\section*{Mean potential and line-up of a CoSi$_2$/Si contact model}

\subsection*{Problem}

A contact between CoSi$_2$ and Si is modelled as a superposition of neutral spherical atoms. Each atom keeps its free-atom density wherever it sits. Both crystals are assumed to have a face-centred cubic lattice with the same assumed cube edge $a=5.4\ \text{\AA}$. The primitive cell holds one Co and two Si atoms in the silicide, and two Si atoms in silicon. The nuclear charge numbers are $Z_{\text{Co}}=27$ and $Z_{\text{Si}}=14$. The electron number density of an atom is assumed to be
\begin{equation}
n(r)=\sum_i \frac{N_i}{8\pi b_i^3}\,e^{-r/b_i},
\end{equation}
with these assumed electron numbers $N_i$ and decay lengths $b_i$:

\begin{center}
\begin{tabular}{lcccc}
Atom & $N_1$ & $b_1$ (\AA) & $N_2$ & $b_2$ (\AA)\\ \hline
Co & 18 & 0.10 & 9 & 0.25\\
Si & 10 & 0.08 & 4 & 0.40
\end{tabular}
\end{center}

The elementary charge is $e>0$, an electron carries $-e$, and the electrostatic potential is zero in the vacuum far from all atoms.

\begin{enumerate}
\item[(a)] Derive the mean potential $V_0$ deep inside a crystal of such atoms.
\item[(b)] Evaluate $V_0$ for both crystals.
\item[(c)] Find the step in mean potential across the contact, and show that it is the same for (001) and (111) interfaces.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) One atom.} Divide the electrons into thin shells of radius $s$, each with charge $-dq$, where $dq=4\pi s^2 e\,n(s)\,ds$. Neutrality lets each shell be paired with an equal and opposite part $+dq$ of the nuclear charge. By Gauss's law the pair gives no potential for $r>s$, and for $r<s$ it gives
\begin{equation}
dv(r)=\frac{dq}{4\pi\varepsilon_0}\left(\frac1r-\frac1s\right).
\end{equation}
Its integral over space is
\begin{equation}
\int dv\,d^3r=\frac{dq}{4\pi\varepsilon_0}\int_0^s\left(\frac1r-\frac1s\right)4\pi r^2\,dr
=\frac{dq}{4\pi\varepsilon_0}\,\frac{2\pi s^2}{3}=\frac{s^2\,dq}{6\varepsilon_0}.
\end{equation}
Summing over the shells gives, for the potential $v$ of the whole atom,
\begin{equation}
\int v\,d^3r=\frac{e}{6\varepsilon_0}\,M,\qquad M=\int r^2 n(r)\,d^3r .
\end{equation}

\textbf{The crystal.} For the given density, summing the pairs with $s>r$ yields
\begin{equation}
v(r)=\frac{e}{4\pi\varepsilon_0}\sum_i N_i\left(\frac1r+\frac1{2b_i}\right)e^{-r/b_i}.
\end{equation}
This decays exponentially. The total potential therefore tends to zero far outside the crystal, and deep inside it tends to that of the infinite periodic array. Average the latter over a primitive cell of volume $\Omega$. For each atom $j$ of the cell, the contributions of its periodic copies to this one cell add up to the integral of $v_j$ over all space. Hence
\begin{equation}
V_0=\frac{e}{6\varepsilon_0\Omega}\sum_{j\in\text{cell}}M_j .
\end{equation}

\textbf{(b)} Each exponential term contributes
\begin{equation}
\frac{N_i}{8\pi b_i^3}\int_0^\infty 4\pi r^4 e^{-r/b_i}\,dr=12N_ib_i^2,
\end{equation}
so that $M=12\sum_i N_ib_i^2$. With the tabulated parameters,
\begin{equation}
M_{\text{Co}}=8.91\ \text{\AA}^2,\qquad
M_{\text{Si}}=8.45\ \text{\AA}^2 .
\end{equation}
The face-centred cubic cube contains four primitive cells, hence
\begin{equation}
\Omega=\frac{a^3}{4}=39.4\ \text{\AA}^3,\qquad
\frac{e}{6\varepsilon_0}=30.2\ \text{V\,\AA}.
\end{equation}
The two mean potentials follow:
\begin{align}
V_0^{\text{CoSi}_2}&=\frac{e}{6\varepsilon_0\Omega}\left(M_{\text{Co}}+2M_{\text{Si}}\right)\nonumber\\
&=\frac{(30.2\ \text{V\,\AA})(25.8\ \text{\AA}^2)}{39.4\ \text{\AA}^3}
=19.8\ \text{V},\\
V_0^{\text{Si}}&=\frac{e}{6\varepsilon_0\Omega}\,2M_{\text{Si}}\nonumber\\
&=\frac{(30.2\ \text{V\,\AA})(16.9\ \text{\AA}^2)}{39.4\ \text{\AA}^3}
=12.9\ \text{V}.
\end{align}

\textbf{(c)} Deep inside either half of the contact, the exponential tails from the other half vanish, so each half has its own $V_0$. Because the two cell volumes are equal, the silicon terms cancel:
\begin{equation}
\Delta V=V_0^{\text{CoSi}_2}-V_0^{\text{Si}}
=\frac{e\,M_{\text{Co}}}{6\varepsilon_0\Omega}=6.83\ \text{V}.
\end{equation}
The mean electrostatic potential energy of an electron, $-eV_0$, is thus lower in the silicide by $6.83\ \text{eV}$.

Both mean potentials rise as the outer Si electrons spread out, while the step between them stays at $6.83\ \text{V}$. The figure shows $V_0^{\text{CoSi}_2}$, $V_0^{\text{Si}}$ and $\Delta V$ against the decay length $b_2$ of Si, with $a=5.4\ \text{\AA}$ and all other atomic parameters held at their tabulated values. The vertical line marks the tabulated $b_2=0.40\ \text{\AA}$.

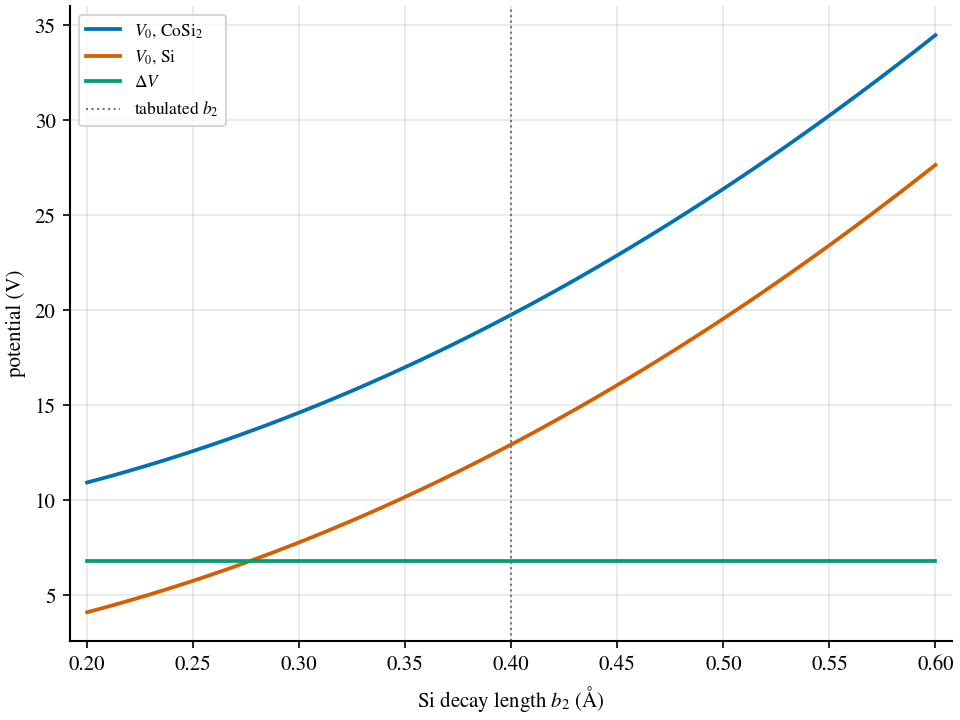

For the orientation, average first over planes parallel to the interface and then over one plane spacing $d$. If a lattice plane has area $A$ per lattice point, atom $j$ of the cell contributes
\begin{equation}
\frac{1}{Ad}\int v_j\,d^3r ,
\end{equation}
since the shifted averaging intervals of successive planes cover the whole normal axis. The two orientations have
\begin{align}
(001):\quad Ad&=\frac{a^2}{2}\,\frac a2=\frac{a^3}{4},\\
(111):\quad Ad&=\frac{\sqrt3\,a^2}{4}\,\frac{a}{\sqrt3}=\frac{a^3}{4}.
\end{align}
Both products equal $\Omega$, so both interfaces have the same $\Delta V$. The cell average in (a) contains no interface normal, which extends the result to every orientation of these superposed neutral spherical atoms at fixed cell volumes.

\textbf{Answer:} $V_0^{\text{CoSi}_2}=19.8\ \text{V}$, $V_0^{\text{Si}}=12.9\ \text{V}$ and $\Delta V=6.83\ \text{V}$ for the model.